# Larmor times of a magnetic barrier: margin comments on how they respond

**The passage under comment.** An electron of mass $m$ and energy $E$ moves along $x$ and meets a barrier of height $V_0>E$ on $0<x<d$. The leads are non-magnetic. A weak Zeeman term acts inside the barrier and serves as a clock. The transmitted electron has the clock times

$$\tau_y=-\hbar\,\frac{\partial \arg t}{\partial V_0},\qquad \tau_z=-\hbar\,\frac{\partial \ln|t|}{\partial V_0},$$

and the reflected one has the same expressions with $r$ in place of $t$. The dwell time obeys $\tau_D=T\tau_y^{(t)}+R\tau_y^{(r)}$. For a mirror-symmetric barrier between equal leads, $\tau_y^{(t)}=\tau_y^{(r)}=\tau_D$. For an opaque barrier, $\tau_z$ approaches $md/\hbar\kappa$, with $\kappa=\sqrt{2m(V_0-E)}/\hbar$.

**The question.** Take a model barrier of the ZnMnSe kind, a dilute magnetic layer between non-magnetic leads. The assumed parameters are a mass of 0.15 $m_e$ throughout, $V_0$ = 100 meV, $E$ = 40 meV, $d$ = 8 nm and a spin splitting $\Delta$ = 2 meV in the barrier. One condition is changed at a time, and the others stay:

- (a) the splitting is reversed and doubled;
- (b) the thickness becomes 16 nm;
- (c) the height becomes 150 meV;
- (d) the electron energy becomes 10 meV;
- (e) the band edge of the exit lead is raised by 30 meV.

How do the clock readings respond?

## Comments on the result

**1. At "serves as a clock": where the signs come from.** Let the Zeeman term be $(\Delta/2)\sigma_z$, and let states evolve as $e^{-iEt/\hbar}$. A spin that starts along $+x$ and stays in this field for a time $\tau$ turns about $z$ by the angle $+\Delta\tau/\hbar$. In the scattering problem, spin up sees the height $V_0+\Delta/2$ and spin down sees $V_0-\Delta/2$. The transmitted spinor is therefore proportional to $\big(t(V_0+\Delta/2),\,t(V_0-\Delta/2)\big)$. Its azimuth is the phase of the lower component minus that of the upper one. To first order in $\Delta$,

$$\varphi=\frac{\Delta\,\tau_y}{\hbar},\qquad \langle\sigma_z\rangle=-\frac{\Delta\,\tau_z}{\hbar}.$$

The first reading is a rotation. The second is a filter effect: the spin that sees the lower barrier is transmitted more strongly.

**2. At "$\arg t$" and "$\ln|t|$": one complex derivative.** The derivatives are taken at fixed $E$, so the wave numbers $k_1$ and $k_2$ of the entrance and exit leads stay fixed, and $\partial\kappa/\partial V_0=m/\hbar^2\kappa$. Since $\ln t=\ln|t|+i\arg t$,

$$\tau_z+i\tau_y=-\frac{m}{\hbar\kappa}\,\frac{\partial\ln t}{\partial\kappa}.$$

Let the incident wave be $e^{ik_1x}$, the reflected wave $re^{-ik_1x}$ and the transmitted wave $te^{ik_2(x-d)}$. Matching $\psi$ and $\psi'$ at both faces gives

$$t=\frac{2k_1\kappa}{D},\qquad r=\frac{\kappa(k_1-k_2)\cosh\kappa d-i(\kappa^2+k_1k_2)\sinh\kappa d}{D},$$

$$D=\kappa(k_1+k_2)\cosh\kappa d+i(\kappa^2-k_1k_2)\sinh\kappa d.$$

The probabilities are $T=(k_2/k_1)|t|^2$ and $R=|r|^2$.

**3. At "the dwell time obeys": why no interference term appears.** The dwell time is the probability inside the barrier divided by the incident flux:

$$\tau_D=\frac{m}{\hbar k_1}\int_0^d|\psi|^2\,dx.$$

Write $\dot\psi=\partial\psi/\partial V_0$. Differentiate the Schrödinger equation with respect to $V_0$, multiply by $\psi^*$, and subtract the conjugate equation multiplied by $\dot\psi$. Integration gives

$$\int_0^d|\psi|^2dx=\frac{\hbar^2}{2m}\Big[\psi^*\dot\psi'-\psi^{*\prime}\dot\psi\Big]_0^d=\frac{i\hbar^2}{m}\big(k_2t^*\dot t+k_1r^*\dot r\big).$$

At $x=0$ the incident wave does not depend on $V_0$, so $\dot\psi$ contains the reflected wave alone. The two cross terms between incident and reflected waves then cancel. Dividing by the flux yields

$$i\tau_D=T\big(\tau_z^{(t)}+i\tau_y^{(t)}\big)+R\big(\tau_z^{(r)}+i\tau_y^{(r)}\big).$$

The imaginary part is the sum rule. The real part is a companion, $T\tau_z^{(t)}+R\tau_z^{(r)}=0$: the $z$ polarisation gained by the transmitted beam is lost by the reflected one. Neither step needs equal leads.

**4. At "mirror-symmetric": what the symmetry supplies.** Refer the phases to the two faces. The even and odd combinations of incoming waves then return with phases $\alpha$ and $\beta$, so that $r=(e^{i\alpha}+e^{i\beta})/2$ and $t=(e^{i\alpha}-e^{i\beta})/2$. Hence

$$\frac{r}{t}=-i\cot\frac{\alpha-\beta}{2}.$$

The ratio is imaginary. Where $r\neq0$, the phases of $r$ and $t$ differ by a constant and have the same derivative. Thus $\tau_y^{(t)}=\tau_y^{(r)}$, and the sum rule with $T+R=1$ makes both equal to $\tau_D$.

**5. At "opaque": the term behind the limit.** For $\kappa d\gg1$, both hyperbolic functions become $e^{\kappa d}/2$, and $D$ factorises into $\tfrac{i}{2}e^{\kappa d}(\kappa-ik_1)(\kappa-ik_2)$. The derivative of comment 2 becomes

$$\tau_z+i\tau_y\simeq\frac{m}{\hbar\kappa}\left[d-\frac1\kappa+\frac{1}{\kappa-ik_1}+\frac{1}{\kappa-ik_2}\right].$$

This opaque rule carries the predictions below. The thickness enters the real part alone. The other terms belong to the faces and do not grow with $d$, so the ratio of $\tau_z$ to $md/\hbar\kappa$ tends to 1. For equal leads, $k_1=k_2=k$, the imaginary part is

$$\tau_y\simeq\frac{2mk}{\hbar\kappa(\kappa^2+k^2)}=\frac{\hbar}{V_0}\sqrt{\frac{E}{V_0-E}}.$$

The same value follows from the density. It is $4E/V_0$ at the entrance face and decays over the length $1/2\kappa$. The product of the two, divided by the incident velocity $\hbar k/m$, is $\tau_y$.

## Comments on the changes

The reference barrier has $\kappa d$ = 3.89. The full amplitude gives $\tau_y$ = 5.38 fs and $\tau_z$ = 22.4 fs. The readings are $\varphi$ = 0.0163 rad and $\langle\sigma_z\rangle$ = −0.0681.

**(a) Splitting reversed and doubled.**
*Reasoning.* The times are derivatives at $\Delta=0$ and do not change. Both readings are linear in $\Delta$, so each is multiplied by $-2$. The spin turns the other way, and the transmitted beam now favours spin up.
*Calculation.* The linear formulas predict $\varphi$ = −0.0327 rad and $\langle\sigma_z\rangle$ = 0.136. Evaluating $t$ at the two shifted heights, without expansion in $\Delta$, gives −0.0327 rad and 0.135.

**(b) Thickness doubled.**
*Reasoning.* The density decays from the entrance face, so an added layer at the far end holds little probability. The dwell time, and with it $\tau_y$, should stay put. The filter effect builds up along the whole thickness, so $\tau_z$ should gain the amount $md/\hbar\kappa$, where $d$ is the added thickness.
*Calculation.* The predicted gain is 21.3 fs, and the full amplitude gives 21.3 fs. Meanwhile $\tau_y$ changes by −0.0531 percent.

The added layer at the far end holds little probability but goes on filtering: the figure shows this step through both clock times of the transmitted electron, computed from the full amplitude against the barrier thickness, with the mass 0.15 $m_e$, $V_0$ = 100 meV and $E$ = 40 meV held fixed. After an initial rise $\tau_y$ levels off, while $\tau_z$ keeps climbing along a nearly straight line. Between the two marked thicknesses only $\tau_z$ changes visibly.

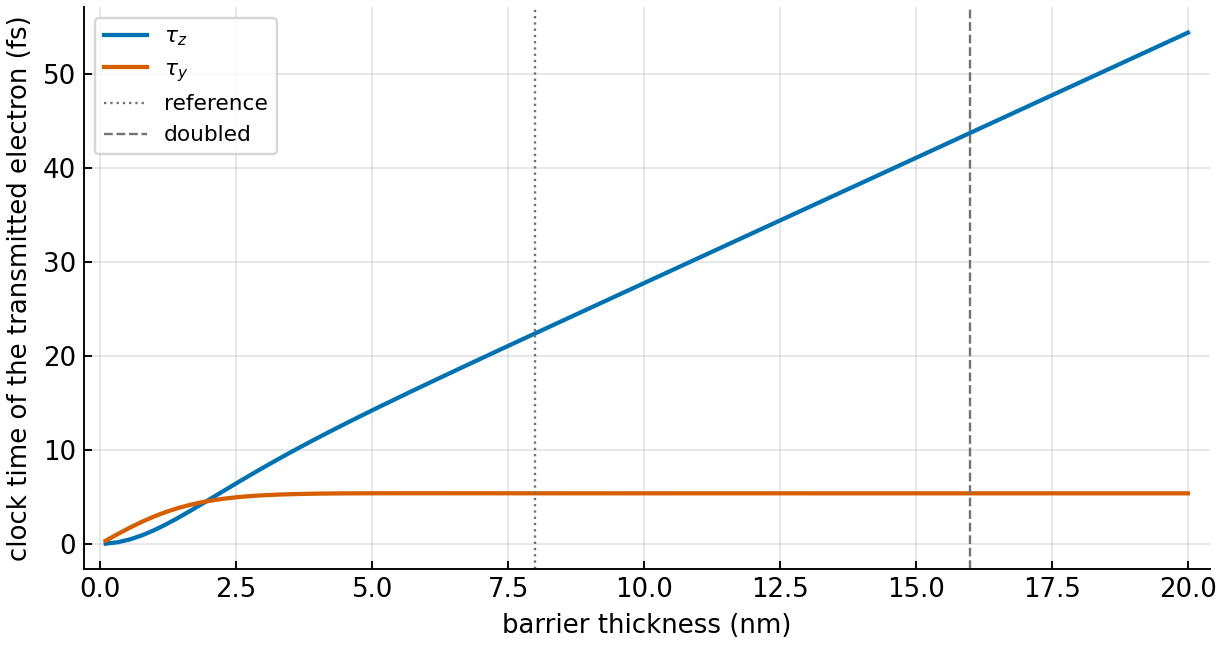

**(c) Barrier raised.**
*Reasoning.* A higher barrier admits less density and makes it decay faster, so $\tau_y$ falls. Its factor is

$$\frac{V_0}{V_0'}\sqrt{\frac{V_0-E}{V_0'-E}},$$

where the prime marks the new height. The leading part of $\tau_z$ carries the square root alone, so $\tau_z$ falls less. Transmission also falls.
*Calculation.* The predicted factor for $\tau_y$ is 0.492, and the full one is 0.492. For $\tau_z$, the square root gives 0.739 and the full amplitude 0.765. The face terms account for most of the difference. $T$ drops from 0.00161 to 8.37 × 10⁻⁵.

**(d) Slower electron.**
*Reasoning.* In free flight a slower electron would need longer. Here the density at the entrance face is proportional to $E$, while the incident velocity is proportional to $\sqrt E$. Their quotient falls as $\sqrt E$, and the larger $\kappa$ shortens the decay length as well. So $\tau_y$ falls. The leading part of $\tau_z$ falls as $1/\kappa$.
*Calculation.* The formula of comment 5 predicts the factor 0.408 for $\tau_y$, and the full amplitude gives 0.409. For $\tau_z$ the full factor is 0.908.

**(e) Exit band edge raised.**
*Reasoning.* Now $k_2<k_1$, and the mirror symmetry is gone. In the opaque rule, each face contributes $k/(\kappa^2+k^2)$ to $\tau_y^{(t)}$. This function rises with $k$ as long as $k<\kappa$, which holds for both leads here. The exit term therefore shrinks, and $\tau_y^{(t)}$ falls. The exit term of $\tau_z$, $\kappa/(\kappa^2+k_2^2)$, grows, so $\tau_z$ rises. The reflected wave is governed by the entrance face: for $\kappa d\gg1$, $r\to-(\kappa+ik_1)/(\kappa-ik_1)$, which does not contain $k_2$. So $\tau_y^{(r)}$ stays, and since $R$ is close to 1, the sum rule keeps $\tau_D$ with it.
*Calculation.* The transmitted clock shows 4.62 fs, the reflected clock 5.40 fs, and the integral over the density gives $\tau_D$ = 5.40 fs. The equality of the three times is lost, while the sum rule holds with $T$ = 0.00115.

## Comment on the whole set

The table compares the opaque rule with the full amplitude for the transmitted electron. All times are in fs and belong to the model barrier.

| Condition | $\tau_y$, rule | $\tau_y$, full | $\tau_z$, rule | $\tau_z$, full |
|---|---|---|---|---|
| Reference, and (a) | 5.37 | 5.38 | 22.4 | 22.4 |
| (b) thicker | 5.37 | 5.37 | 43.8 | 43.8 |
| (c) higher | 2.65 | 2.65 | 17.1 | 17.1 |
| (d) slower electron | 2.19 | 2.20 | 20.3 | 20.3 |
| (e) exit edge raised | 4.61 | 4.62 | 23.8 | 23.8 |

Rule and full amplitude agree within one percent in every row. The two clocks separate the changes: (b) moves $\tau_z$ and leaves $\tau_y$, (c) and (d) lower both, and (e) moves them in opposite directions.